# The perfect-screening sum rule

A charge placed in a conductor gathers a screening cloud. The perfect-screening sum rule connects the total charge of this cloud, a static quantity, with an integral of the energy-loss function over all frequencies. Causality fixes the integral at each wave number, the equilibrium of the mobile electrons fixes its long-wavelength limit, and a Fourier transform converts that limit into the charge of the cloud.

## 1. Premises and conventions

SI units are used. An electron has charge $-e$, with $e>0$, and mass $m$. The electrons have mean density $N_0$ and move in a rigid, uniform positive background that makes the system neutral. Fields vary as $\exp(i\mathbf q\cdot\mathbf r-i\omega t)$, and the spatial transform of a function is $f(\mathbf q)=\int f(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r$.

An external charge density $\rho_{\rm ext}$ changes the electron density by $\delta N$ and so induces the charge density $\rho_{\rm ind}=-e\,\delta N$. The electrostatic potential $\phi$ of the total charge obeys Poisson's equation,

$$\varepsilon_0q^2\phi=\rho_{\rm tot}=\rho_{\rm ext}+\rho_{\rm ind}.\tag{1}$$

Four premises describe the response.

1. **Linearity.** The induced charge is linear in the external charge, and the properties of the medium do not change with time.
2. **Homogeneity and isotropy.** Each wave vector responds independently, and the response depends on its magnitude $q$.
3. **Causality.** The induced charge at a given time is determined by the external charge at earlier times, with no instantaneous term.
4. **Relaxation.** The response to a short pulse is absolutely integrable over time, and a source held constant brings the system to thermodynamic equilibrium.

Premises 1 to 3 let us write the response as a convolution with an impulse response $K$, and premise 4 restricts $K$:

$$\rho_{\rm ind}(\mathbf q,t)=\int_0^\infty K(q,\tau)\,\rho_{\rm ext}(\mathbf q,t-\tau)\,d\tau,\qquad\int_0^\infty|K(q,\tau)|\,d\tau<\infty.\tag{2}$$

In real space the kernel is real, because it links two real charge densities, and it is even in position by isotropy. Its transform $K(q,\tau)$ is therefore real too.

For a source proportional to $e^{-i\omega t}$, Eq. (2) gives $\rho_{\rm ind}=G\,\rho_{\rm ext}$, with the transfer function

$$G(q,\omega)=\int_0^\infty K(q,\tau)\,e^{i\omega\tau}\,d\tau.\tag{3}$$

The longitudinal dielectric function is defined by $\rho_{\rm tot}=\rho_{\rm ext}/\varepsilon$, and the energy-loss function $L$ is defined from its reciprocal. Thus

$$G=\frac1\varepsilon-1,\qquad L(q,\omega)\equiv\operatorname{Im}\left[-\frac1{\varepsilon(q,\omega)}\right]=-\operatorname{Im}G.\tag{4}$$

The input that can be prescribed freely is the external charge, so premise 3 is a statement about $1/\varepsilon$. This is why the sum rule is written for the reciprocal of the dielectric function.

## 2. The sum rule at any wave number

**Step 1: take the imaginary part.** Since $K$ is real, Eqs. (3) and (4) give

$$L(q,\omega)=-\int_0^\infty K(q,\tau)\sin\omega\tau\,d\tau.$$

**Step 2: integrate over a finite band.** Divide by $\omega$ and integrate from $\omega_1>0$ to $\omega_2$. On this band the integrand is bounded by $|K|/\omega_1$, which is integrable by Eq. (2). Fubini's theorem then allows the two integrations to be exchanged:

$$\int_{\omega_1}^{\omega_2}L\,\frac{d\omega}{\omega}=-\int_0^\infty K(q,\tau)\left[\operatorname{Si}(\omega_2\tau)-\operatorname{Si}(\omega_1\tau)\right]d\tau.\tag{5}$$

Here $\operatorname{Si}(x)=\int_0^x(\sin u/u)\,du$ is the sine integral.

**Step 3: open the band.** The sine integral is continuous, vanishes at $x=0$ and tends to $\pi/2$ as $x\to\infty$ (Dirichlet's integral), so it is bounded. For each $\tau>0$ the bracket in Eq. (5) tends to $\pi/2$ as $\omega_1\to0$ and $\omega_2\to\infty$. The integrand stays below a constant times $|K|$, so the dominated convergence theorem lets us take the limit inside:

$$\int_0^\infty L\,\frac{d\omega}{\omega}=-\frac\pi2\int_0^\infty K(q,\tau)\,d\tau.$$

**Step 4: recognise the static response.** By Eq. (3), the integral on the right is $G(q,0)=1/\varepsilon(q,0)-1$. Hence

$$\boxed{\;\int_0^\infty\operatorname{Im}\left[-\frac1{\varepsilon(q,\omega)}\right]\frac{d\omega}{\omega}=\frac\pi2\left[1-\frac1{\varepsilon(q,0)}\right]\;}\tag{6}$$

We define the normalised sum

$$S(q)\equiv\frac2\pi\int_0^\infty L(q,\omega)\,\frac{d\omega}{\omega}=-G(q,0).\tag{7}$$

If a source is switched on and then held constant, Eq. (2) shows that the induced charge settles at $G(q,0)\rho_{\rm ext}$. So $S(q)$ is the fraction of a static charge wave that the medium cancels. No assumption about the strength of the electron–electron interaction has entered.

## 3. The long-wavelength limit

To evaluate the right side of Eq. (6), we need the static response. Define the static polarisability $\Pi(q)$ by the density change that the total potential produces:

$$\delta N=\Pi(q)\,e\phi.$$

The induced charge is then $-e^2\Pi\phi$. Inserting it in Eq. (1) gives $(\varepsilon_0q^2+e^2\Pi)\phi=\rho_{\rm ext}$, and comparison with $\varepsilon_0q^2\phi=\rho_{\rm ext}/\varepsilon$ yields

$$\varepsilon(q,0)=1+\frac{e^2\Pi(q)}{\varepsilon_0q^2}.\tag{8}$$

In equilibrium the electrochemical potential $\mu-e\phi$ is the same everywhere, where $\mu$ is the chemical potential without the electrostatic term. If $\mu$ at each point is the function $\mu(N)$ of the uniform system, this condition reads $(\partial\mu/\partial N)\,\delta N=e\phi$. We take this local relation as the long-wavelength behaviour that defines a conductor.

5. **Conductor.** As $q\to0$, $\Pi(q)$ tends to $\Pi_0=\partial N/\partial\mu$, which is finite and not zero.

For a Fermi liquid at zero temperature, $\Pi_0$ follows from two contributions to the shift of the Fermi level when $\delta N$ electrons per unit volume are added. Filling empty states raises it by $\delta N/D^*$, where $D^*>0$ is the quasiparticle density of states per unit volume at the Fermi level, both spins included. The interaction with the added quasiparticles raises it by $f_0\,\delta N$. Here $f_0$ is the Landau interaction averaged over directions and spins, without the long-range Coulomb part that $\phi$ already contains. Adding the two and setting $F_0^s=D^*f_0$ gives

$$\Pi_0=\frac{D^*}{1+F_0^s}.\tag{9}$$

This is finite and not zero for any finite $F_0^s\neq-1$.

Equations (7) and (8) now give

$$S(q)=\frac{e^2\Pi(q)}{\varepsilon_0q^2+e^2\Pi(q)}=1-\frac{\varepsilon_0q^2}{e^2\Pi_0}+o(q^2),\tag{10}$$

and therefore

$$\boxed{\;\lim_{q\to0}\int_0^\infty\operatorname{Im}\left[-\frac1{\varepsilon(q,\omega)}\right]\frac{d\omega}{\omega}=\frac\pi2\;}\tag{11}$$

This is the perfect-screening sum rule. The density of states and the Landau parameter set the coefficient of $q^2$ in Eq. (10), but they drop out of the limit. The limit comes from the factor $1/q^2$ of the Coulomb interaction, which makes $\varepsilon(q,0)$ diverge when $\Pi_0\neq0$.

Premise 5 cannot be dropped. In an insulator with static dielectric constant $\varepsilon_s$, we have $\varepsilon(q,0)\to\varepsilon_s$, so $\Pi$ vanishes as $q^2$ by Eq. (8). Equation (6) still applies and gives $S\to1-1/\varepsilon_s$.

## 4. The charge around an impurity

Place a fixed point charge $Ze$ at the origin and treat it in linear response. Its transform is $Ze$ at every wave vector, so Eq. (7) gives

$$\rho_{\rm ind}(\mathbf q)=-Ze\,S(q).\tag{12}$$

We define the charge of the cloud by counting it with a smooth window of radius $R$ and then letting $R$ grow:

$$Q(R)=\int\rho_{\rm ind}(\mathbf r)\,e^{-r^2/R^2}\,d^3r,\qquad Q_{\rm ind}=\lim_{R\to\infty}Q(R).$$

For an absolutely integrable cloud this is the ordinary volume integral. The transform of the window is $\pi^{3/2}R^3e^{-q^2R^2/4}$. Parseval's theorem, followed by the substitution $u=qR/2$, gives

$$Q(R)=-Ze\int\frac{d^3q}{(2\pi)^3}\,S(q)\,\pi^{3/2}R^3e^{-q^2R^2/4}=-Ze\,\frac4{\sqrt\pi}\int_0^\infty u^2e^{-u^2}S\!\left(\frac{2u}{R}\right)du.$$

The weight $4u^2e^{-u^2}/\sqrt\pi$ integrates to 1. We add the premise that $S(q)$ is bounded in $q$, so that dominated convergence applies again. As $R\to\infty$, the argument of $S$ goes to zero at each $u$, and Eq. (10) gives

$$\boxed{\;Q_{\rm ind}=-Ze\lim_{q\to0}S(q)=-Ze\;}\tag{13}$$

The cloud holds a net excess of $Z$ electrons, and the impurity together with its cloud is neutral. In the insulator the same steps give $Q_{\rm ind}=-Ze(1-1/\varepsilon_s)$, which leaves the net charge $Ze/\varepsilon_s$.

## 5. A model in which both sides can be calculated

Consider an electron fluid with velocity $v$ along $\mathbf q$, a momentum relaxation rate $\gamma>0$ and $\Pi_0>0$. Let the force on an electron be minus the gradient of the electrochemical potential, with the local relation $\delta\mu=\delta N/\Pi_0$ assumed at all $q$. The linearised continuity equation and equation of motion are

$$-i\omega\,\delta N+iqN_0v=0,\qquad m(\gamma-i\omega)v=iq\left(e\phi-\frac{\delta N}{\Pi_0}\right).$$

The first gives $v=\omega\,\delta N/(qN_0)$. Insert this in the second, and eliminate $\phi$ with Eq. (1):

$$(s^2q^2-\omega^2-i\gamma\omega)\,\rho_{\rm ind}=-\omega_p^2\,\rho_{\rm tot},\qquad\omega_p^2=\frac{N_0e^2}{\varepsilon_0m},\qquad s^2=\frac{N_0}{m\Pi_0}.$$

With $\rho_{\rm tot}=\rho_{\rm ext}+\rho_{\rm ind}$ and $\Omega^2=\omega_p^2+s^2q^2$, it follows that

$$G=-\frac{\omega_p^2}{\Omega^2-\omega^2-i\gamma\omega},\qquad L=\frac{\omega_p^2\,\gamma\,\omega}{(\Omega^2-\omega^2)^2+\gamma^2\omega^2}.\tag{14}$$

Both poles of $G$ lie in the lower half of the complex $\omega$ plane, so the kernel is causal and decays exponentially.

The left side of Eq. (6) is $\omega_p^2\gamma J$, where $J=\int_0^\infty d\omega/P$ and $P=(\Omega^2-\omega^2)^2+\gamma^2\omega^2$. The substitution $\omega\to\Omega^2/\omega$ shows that $\Omega^2J=\int_0^\infty\omega^2\,d\omega/P$. Add the two forms and set $y=\omega-\Omega^2/\omega$:

$$2\Omega^2J=\int_0^\infty\frac{\Omega^2+\omega^2}{P}\,d\omega=\int_{-\infty}^{\infty}\frac{dy}{y^2+\gamma^2}=\frac\pi\gamma.$$

The damping cancels from $\omega_p^2\gamma J$, and

$$S(q)=\frac{\omega_p^2}{\Omega^2}=\frac{q_s^2}{q_s^2+q^2},\qquad q_s^2=\frac{\omega_p^2}{s^2}=\frac{e^2\Pi_0}{\varepsilon_0}.\tag{15}$$

This equals $-G(q,0)$ from Eq. (14), as the sum rule requires. Transforming Eq. (12) back to real space gives the cloud and the charge inside a sphere of radius $r$:

$$\rho_{\rm ind}(r)=-\frac{Ze\,q_s^2}{4\pi r}\,e^{-q_sr},\qquad Q_{\rm sphere}(r)=-Ze\left[1-(1+q_sr)\,e^{-q_sr}\right].$$

The screening length $1/q_s$ sets the size of the cloud, while its total charge is $-Ze$ for every value of $q_s$.

## 6. The form for optical data

Equation (11) takes $\omega=0$ first and $q\to0$ afterwards. Optical constants describe the opposite order, with $q\to0$ at finite $\omega$, so that case needs its own argument.

Assume a nonmagnetic, optically isotropic medium with a local dielectric function $\varepsilon(\omega)$. Locality means that the same function relates displacement to field for transverse light waves and for longitudinal fields. Gauss's law then gives $\rho_{\rm tot}=\rho_{\rm ext}/\varepsilon(\omega)$, and under premises 1 to 4 the steps of Section 2 apply unchanged. In place of premise 5, assume that

$$\varepsilon(\omega)=\varepsilon_b(\omega)+\frac{i\sigma(\omega)}{\varepsilon_0\omega},$$

where the bound-electron part $\varepsilon_b$ stays finite as $\omega\to0$ and the conductivity $\sigma$ tends to a dc value $\sigma_0>0$. Then $1/\varepsilon=\varepsilon_0\omega/(i\sigma+\varepsilon_0\omega\varepsilon_b)$, whose leading term at low frequency is $-i\varepsilon_0\omega/\sigma_0$. Consequently

$$\lim_{\omega\to0}\frac1\varepsilon=0,\qquad\lim_{\omega\to0}\frac L\omega=\frac{\varepsilon_0}{\sigma_0}.\tag{16}$$

The first limit makes the right side of Eq. (6) equal to $\pi/2$, so the two orders of limits give the same sum.

Write $\varepsilon=(n+ik)^2$, with refractive index $n$ and extinction coefficient $k$. Then $\operatorname{Im}\varepsilon=2nk$ and $|\varepsilon|=n^2+k^2$. Since $L=\operatorname{Im}\varepsilon/|\varepsilon|^2$, the rule in terms of the photon energy $E=\hbar\omega$ is

$$S_{\rm opt}=\frac2\pi\int_0^\infty L\,\frac{dE}{E}=1,\qquad L=\frac{2nk}{(n^2+k^2)^2}.\tag{17}$$

The target value contains neither the electron density nor an effective mass. For a passive medium $\operatorname{Im}\varepsilon\ge0$, so $L\ge0$ and the sum over any part of the spectrum cannot exceed 1. A partial sum above 1 therefore shows that the data contradict the premises, whereas a partial sum below 1 may reflect missing spectral range.

## 7. Numerical illustration: checking a table of optical constants

Suppose that a table of $n$ and $k$ for a copper film is to be checked with Eq. (17). Here the table is generated from a model interconnect metal with assumed parameters, so the numbers belong to the model and not to copper. The model has one free-electron term and one bound-electron resonance:

$$\varepsilon(E)=1-\frac{E_p^2}{E^2+i\Gamma E}+\frac{\Delta\,E_b^2}{E_b^2-E^2-i\Gamma_bE}.\tag{18}$$

The assumed values are a plasma energy $E_p$ = 9 eV, a free-electron damping $\Gamma$ = 0.1 eV, a resonance strength $\Delta$ = 4, a resonance energy $E_b$ = 5 eV and a resonance width $\Gamma_b$ = 5 eV. The low-frequency limit of Eq. (18) gives the dc conductivity $\sigma_0=\varepsilon_0E_p^2/(\hbar\Gamma)$ = 1.09 × 10⁷ S/m.

**The model meets the premises.** Multiply Eq. (18) by $E$:

$$E\varepsilon=E-\frac{E_p^2}{E+i\Gamma}-\frac{\Delta\,E_b^2}{E+i\Gamma_b-E_b^2/E}.$$

For complex $E\neq0$ with $\operatorname{Im}E\ge0$, both denominators have positive imaginary parts, so $E\varepsilon$ has one too and $\varepsilon$ cannot vanish. At $E=0$, $\varepsilon$ has a pole. Thus $G$ is a rational function that vanishes at infinity and has all its poles in the lower half plane, which makes its kernel causal and exponentially decaying.

**The tabulated range.** Let the data run from $E_1$ = 0.5 eV to $E_2$ = 50 eV, and define the running sum $W(E)=(2/\pi)\int_{E_1}^{E}L\,dE'/E'$. Selected entries follow, with $W$ integrated over the continuous spectrum.

| $E$ (eV) | $n$ | $k$ | $L$ | $W(E)$ |
|---|---|---|---|---|
| 2 | 0.364 | 3.93 | 0.0118 | 0.0023 |
| 6 | 0.852 | 1.75 | 0.209 | 0.0910 |
| 12 | 0.301 | 0.569 | 2.00 | 0.3377 |
| 20 | 0.742 | 0.0454 | 0.221 | 0.9712 |
| 50 | 0.963 | 0.00213 | 0.00477 | 0.9987 |

A table that stopped at 6 eV would hold less than a fifth of the sum, although every entry in it is correct. More than half of the sum lies between 6 and 20 eV.

The running sum climbs most steeply across the peak of the loss function, well above 6 eV, and then levels off just below the perfect-screening value 1. The figure shows $W(E)$ and $(2/\pi)L(E)$ from 0.5 to 50 eV for the model of Eq. (18), with the assumed parameters above. Since $dE/E=d\ln E$, the energy axis is logarithmic, and $W(E)$ is the area under $(2/\pi)L$, measured in $\ln E$, from $E_1$ up to $E$.

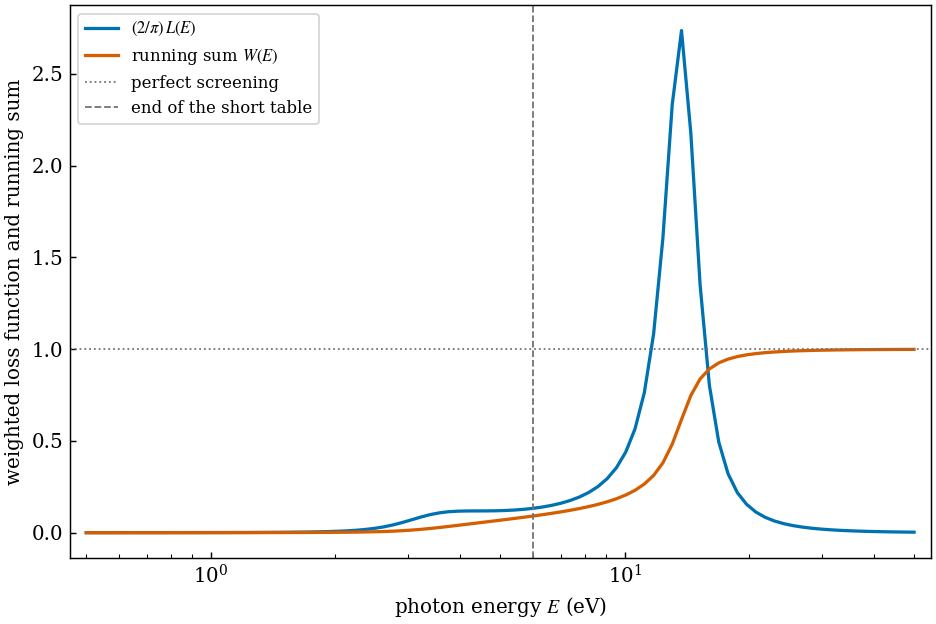

**The two tails.** Below $E_1$ we replace $L/\omega$ by its limit in Eq. (16). At high energy, Eq. (18) gives $\varepsilon\to1$ and $L\to(E_p^2\Gamma+\Delta E_b^2\Gamma_b)/E^3$, so above $E_2$ we continue the data as $L(E_2)(E_2/E)^3$. Integrating both pieces gives the estimate

$$S_{\rm est}=\frac2\pi\,\frac{\varepsilon_0E_1}{\hbar\sigma_0}+W(E_2)+\frac{2}{3\pi}L(E_2).\tag{19}$$

The three terms are 0.00039, 0.99865 and 0.00101, and their sum is 1.00006. The full integral of the model equals 1, so the difference of 5.8 × 10⁻⁵ is the error of the two tail replacements.

**A fault that the rule detects.** Let a calibration error multiply every $n$ and $k$ by $c$ = 1.05, while $\sigma_0$ keeps its correct value. By Eq. (17), $L$ is divided by $c^2$, and so are the last two terms of Eq. (19). The estimate becomes 0.9071. Its deficit is more than a hundred times the tail error of the correct table, so the faulty table fails the check.

**A fault that needs the dc conductivity.** Now let the table be generated with $2\Gamma$ in place of $\Gamma$. This table describes another causal conductor, so its full integral is again 1, and Eq. (19) with the original $\sigma_0$ gives 0.9997. Satisfying the sum rule is therefore necessary for correct data but not sufficient. The second limit in Eq. (16) separates the two tables: the ratio $\hbar\sigma_0L(E_1)/(\varepsilon_0E_1)$ is 1.04 for the correct table and 2.07 for the table with doubled damping.